\section*{Thermally assisted occupation of a breaking bond}

\textbf{Conventions.} A bond is described by two orthonormal site orbitals $\chi_1,\chi_2$ and two electrons. The bonding and antibonding orbitals are $\phi_{g,u}=(\chi_1\pm\chi_2)/\sqrt2$, with energies $\mp D/2$ and $D\ge 0$. The occupation $f$ of a spin orbital lies between 0 and 1 and is the same for both spins. The fictitious temperature $\theta>0$ is an energy, and the entropy $S$ is a pure number. The one-particle density matrix is taken to be symmetric under exchange of the sites, so it is diagonal in $\phi_g,\phi_u$. The one-electron energy of this basis plays the part of the kinetic energy $T_s$.

\subsection*{Problem 1. Occupations of a pair}

Minimise $T_s-\theta S$ for two electrons and find $f_g$ and $f_u$. Show that the density does not depend on them.

\textbf{Solution.} Two electrons in two spatial orbitals require $2f_g+2f_u=2$, so $f_u=1-f_g$. Each site then holds
\begin{equation}
n_1=n_2=2\left(\frac{f_g}{2}+\frac{f_u}{2}\right)=1
\end{equation}
electrons for every $f_g$. The minimisation therefore runs at fixed density.

Write $f=f_g$. The one-electron energy is $2(-D/2)f+2(D/2)(1-f)=D(1-2f)$. The entropy has four spin-orbital terms, which are equal because $f$ and $1-f$ contribute alike:
\begin{equation}
S=-4\left[f\ln f+(1-f)\ln(1-f)\right].
\end{equation}
The function to minimise and its derivative are
\begin{equation}
\Phi(f)=D(1-2f)-\theta S,\qquad
\frac{d\Phi}{df}=-2D+4\theta\ln\frac{f}{1-f}.
\end{equation}
Setting the derivative to zero gives
\begin{equation}
f_g=\frac{1}{1+e^{-D/2\theta}}=1-f_u,\qquad
f_g-f_u=\tanh\frac{D}{4\theta}.
\end{equation}
The second derivative, $4\theta/[f(1-f)]$, is positive, so this point is the minimum. These are Fermi--Dirac occupations with the chemical potential midway between the levels.

\subsection*{Problem 2. The energy correction and its limits}

Find the change $C$ in the minimum of $T_s-\theta S$ relative to $\theta=0$. Evaluate it for a broken bond and for $D\gg\theta$.

\textbf{Solution.} Put $x=D/2\theta$. From $f_u=1/(1+e^{x})$ and $f_g=1/(1+e^{-x})$,
\begin{equation}
-\ln f_g=\ln(1+e^{-x}),\qquad -\ln f_u=x+\ln(1+e^{-x}).
\end{equation}
Inserting these logarithms in the entropy gives
\begin{equation}
S=4\left[\ln(1+e^{-x})+x f_u\right].
\end{equation}
At $\theta=0$ both electrons occupy $\phi_g$ and the energy is $-D$. Thermal occupation raises the one-electron energy by $2Df_u=4\theta x f_u$. This rise cancels the second part of $-\theta S$, and
\begin{equation}
C=2Df_u-\theta S=-4\theta\ln\left(1+e^{-D/2\theta}\right).
\end{equation}

\emph{Broken bond.} As $D\to0$ at fixed $\theta$, both occupations tend to $1/2$ and the one-electron cost $2Df_u$ vanishes. The entropy term is then the whole correction:
\begin{equation}
C\to-4\theta\ln2 .
\end{equation}
The factor 4 counts two spatial orbitals times two spins. For dissociated N$_2$, let six electrons share six degenerate spatial orbitals, with all other orbitals filled or empty. Twelve spin orbitals then have $f=1/2$, and the correction is $-12\theta\ln2$, which is $-4\theta\ln 2$ for each of three bonds.

\emph{Intact bond.} Since $\ln(1+y)<y$ for $y>0$,
\begin{equation}
|C|<4\theta e^{-D/2\theta},
\end{equation}
and the correction vanishes exponentially for $D\gg\theta$.

\subsection*{Problem 3. The temperature that cancels a fractional-spin error}

An approximate functional places the dissociated, spin-unpolarised system above the true energy by $\Delta$ per bond. Find the $\theta$ that cancels this error. Apply the result to two sites with on-site repulsion $U$, using the density functional $E_{\mathrm{Hx}}=\frac{U}{4}\sum_i n_i^2$.

\textbf{Solution.} Let $A_\theta[n]$ be the minimum of $T_s-\theta S$ at density $n$. Thermally assisted occupation DFT replaces $T_s[n]$ by $A_\theta[n]+E_\theta[n]$, where $E_\theta=T_s-A_\theta$. With this $E_\theta$ included in full, the sum is again $T_s$ and the total energy does not change. The model used here sets $E_\theta=0$, so the total energy changes by $A_\theta-T_s=C$.

Cancellation at dissociation requires $\Delta-4\theta\ln2=0$:
\begin{equation}
\theta_c=\frac{\Delta}{4\ln2}.
\end{equation}

For the two sites, $n_1=n_2=1$ gives $E_{\mathrm{Hx}}=U/2$. Each site holds half an electron of each spin and carries $U/4$. The true ground state of the separated sites has one electron on each site and no repulsion. Therefore
\begin{equation}
\Delta=\frac U2,\qquad \theta_c=\frac{U}{8\ln2}.
\end{equation}

\subsection*{Problem 4. Exact natural occupations of the Hubbard dimer}

Two electrons of opposite spin hop with amplitude $-t$ between the sites and repel with energy $U$ on the same site, where $t,U>0$. Find the ground-state energy and the natural occupations.

\textbf{Solution.} Let $|ij\rangle$ denote the spin-up electron on site $i$ and the spin-down electron on site $j$. Define the covalent and ionic states
\begin{equation}
|c\rangle=\frac{|12\rangle+|21\rangle}{\sqrt2},\qquad
|i\rangle=\frac{|11\rangle+|22\rangle}{\sqrt2}.
\end{equation}
Hopping takes $|11\rangle$ and $|22\rangle$ each to $-t(|12\rangle+|21\rangle)$, so $\langle c|H|i\rangle=-2t$. The diagonal elements are $0$ and $U$. For the state $\cos\varphi\,|c\rangle+\sin\varphi\,|i\rangle$ the energy is
\begin{equation}
E=U\sin^2\varphi-2t\sin2\varphi
=\frac U2-\left(\frac U2\cos2\varphi+2t\sin2\varphi\right).
\end{equation}
With $R=\sqrt{U^2+16t^2}$, the minimum lies at $\cos2\varphi=U/R$, $\sin2\varphi=4t/R$:
\begin{equation}
E_0=\frac{U-R}{2}.
\end{equation}
The odd combinations $|12\rangle-|21\rangle$ and $|11\rangle-|22\rangle$ have energies $0$ and $U$. Since $E_0<0$, it is the ground-state energy.

The amplitudes form the symmetric matrix
\begin{equation}
\Psi=\frac{1}{\sqrt2}\begin{pmatrix}\sin\varphi&\cos\varphi\\ \cos\varphi&\sin\varphi\end{pmatrix},
\end{equation}
and the spin-up density matrix is $\Psi\Psi^{T}$. Its eigenvectors are $\phi_g$ and $\phi_u$, with eigenvalues $(1\pm\sin2\varphi)/2$. Hence
\begin{equation}
f_g=\frac12\left(1+\frac{4t}{R}\right),\qquad
f_g-f_u=\frac{4t}{\sqrt{U^2+16t^2}} .
\end{equation}

\subsection*{Problem 5. Matching the occupations}

Find the temperature $\theta^*$ for which thermally assisted occupations equal the exact natural occupations. Find its limit for the breaking bond, $t\to0$.

\textbf{Solution.} Equal site densities are reproduced with equal site potentials, so the one-electron levels are $\mp t$ and $D=2t$. Problems 1 and 4 give the condition
\begin{equation}
\tanh\frac{t}{2\theta^*}=\frac{4t}{R}.
\end{equation}
If $\tanh y=4t/R$, then $\sinh y=(4t/R)/\sqrt{1-16t^2/R^2}=4t/U$. Therefore
\begin{equation}
\theta^*=\frac{t}{2\,\mathrm{arsinh}(4t/U)}.
\end{equation}
For small argument $\mathrm{arsinh}(y)\to y$, and
\begin{equation}
\lim_{t\to0}\theta^*=\frac U8 .
\end{equation}
For $y>0$ the function $\mathrm{arsinh}(y)$ is concave and starts at zero, so $y/\mathrm{arsinh}(y)$ rises with $y$. Thus $\theta^*$ falls towards $U/8$ as the bond is stretched at fixed $U$.

\subsection*{Problem 6. Energy of the stretched dimer}

Let the two sites be the facing dangling-bond orbitals of a model semiconductor defect, with an assumed repulsion $U=4$ eV. Stretching is represented by assumed hoppings $t=2$, $0.8$ and $0.1$ eV. Compare $\theta^*$ with $\theta_c$ for occupations and energy.

\textbf{Solution.} Adding $E_{\mathrm{Hx}}=U/2$ to the result of Problem 2 with $D=2t$ gives
\begin{equation}
E(\theta)=\frac U2-2t-4\theta\ln\left(1+e^{-t/\theta}\right)
=\frac U2-4\theta\ln\left(2\cosh\frac{t}{2\theta}\right).
\end{equation}
The energy-cancelling temperature is $\theta_c=0.721$ eV. In the table, $E_{\mathrm{ref}}=U/2-2t$ is the energy without thermal occupation, and all energies are in eV.

\begin{center}
\begin{tabular}{lccc}
\hline
$t$ & $2$ & $0.8$ & $0.1$\\
\hline
$f_g$, exact and at $\theta^*$ & $0.947$ & $0.812$ & $0.550$\\
$f_g$ at $\theta_c$ & $0.941$ & $0.752$ & $0.535$\\
$\theta^*$ & $0.693$ & $0.546$ & $0.501$\\
$E_{\mathrm{ref}}$ & $-2.000$ & $0.400$ & $1.800$\\
$E(\theta^*)$ & $-2.150$ & $-0.054$ & $0.601$\\
$E(\theta_c)$ & $-2.175$ & $-0.423$ & $-0.007$\\
$E_0$, exact & $-2.472$ & $-0.561$ & $-0.010$\\
\hline
\end{tabular}
\end{center}

In all three columns $E_0<E(\theta_c)<E(\theta^*)$. At these three hoppings the temperature that reproduces the occupations gives a poorer energy than $\theta_c$.

\emph{Dissociation limit.} With $\theta^*\to U/8$ the entropy term tends to $-(U/2)\ln2$, so
\begin{equation}
E(\theta^*)\to\frac U2(1-\ln2).
\end{equation}
Occupation matching removes the fraction $\ln2=0.693$ of the fractional-spin error $U/2$. In the model, $0.614$ eV of error remains.

The plot below shows the errors of $E_{\mathrm{ref}}$, $E(\theta^*)$ and $E(\theta_c)$ relative to the exact $E_0$ as functions of the hopping $t$, at fixed $U=4$ eV. As the bond is stretched, towards the left, the error at $\theta^*$ grows to this remainder, while the error at $\theta_c$ falls to zero. Towards the right the two thermal curves draw together, and both keep a clear error.

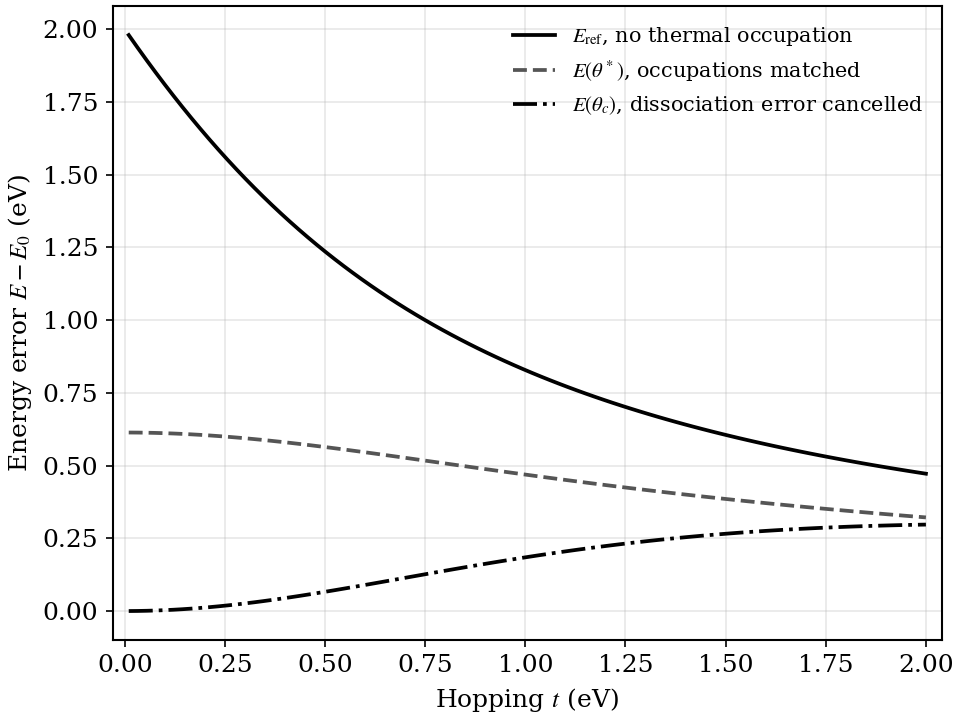

\emph{Approach to the limit.} For fixed $\theta$ and $t\ll\theta$, the expansion $\ln\cosh z=z^2/2+O(z^4)$ gives
\begin{equation}
E(\theta)=\frac U2-4\theta\ln2-\frac{t^2}{2\theta}+O(t^4),
\qquad
E_0=-\frac{4t^2}{U}+O(t^4).
\end{equation}
The choice $\theta=\theta_c$ removes the constant error, but its second-order term is $-4\ln2\,t^2/U$, a fraction $\ln2$ of the exact one. The choice $\theta=U/8$ gives the exact second-order term and leaves the constant error $(U/2)(1-\ln2)$. Since $U/8\ne U/(8\ln2)$, no single $\theta$ meets both conditions when $E_\theta=0$.

\emph{Strong-bond limit.} For $t\to\infty$ at fixed $U$, the exact energy lies below $E_{\mathrm{ref}}$ by
\begin{equation}
E_{\mathrm{ref}}-E_0=\frac R2-2t\;\to\;\frac{U^2}{16t},
\end{equation}
whereas the thermal correction at fixed $\theta$ is smaller in magnitude than $4\theta e^{-t/\theta}$. The fixed-$\theta$ correction therefore supplies a vanishing fraction of the correlation energy in this limit.

\textbf{Final result.} For the Hubbard dimer with $E_\theta=0$,
\begin{equation}
\theta^*=\frac{t}{2\,\mathrm{arsinh}(4t/U)}\;\xrightarrow[t\to0]{}\;\frac U8,
\qquad
\theta_c=\frac{U}{8\ln2}.
\end{equation}
The first temperature matches the natural occupations, and the second cancels the fractional-spin error at dissociation.